# Why the decay constant peaks inside a gap

In a band gap of a one-dimensional crystal, one solution ψ shrinks by $e^{-\kappa a}$ per cell of length $a$, and another, χ, grows by $e^{\kappa a}$. Here both are computed for a model potential with $a=4$ Å.

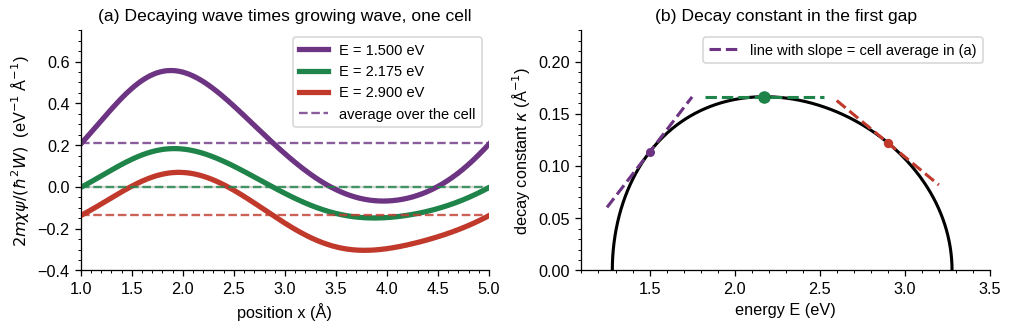

## From product to slope

The Wronskian $W=\chi\psi'-\chi'\psi$ is constant when both waves have energy $E$. Raise only ψ's energy by $\delta E$. The Schrödinger equation for mass $m$ then gives

$$W'=-\frac{2m}{\hbar^2}\,\delta E\,\chi\psi .$$

Across a cell, $W$ now changes by the factor $e^{-a\,\delta\kappa}$, so to first order

$$\frac{d\kappa}{dE}=\frac1a\int_{\rm cell}\frac{2m\,\chi\psi}{\hbar^2W}\,dx .$$

The integrand is the curve in (a); its average should be the slope of the black curve in (b). That curve was computed separately, by finding the energies at each κ. Each dashed line in (b) takes its slope from an average in (a), and it touches the black curve at the dot without cutting through: it is a tangent.

## Why there must be a summit

κ vanishes at both gap edges and is positive between them, so somewhere its slope is zero. There the product must average to zero: compare green's two lobes. Just below the summit, each κ belongs to two energies; at the summit they merge. This is where the two bands join at complex wave number.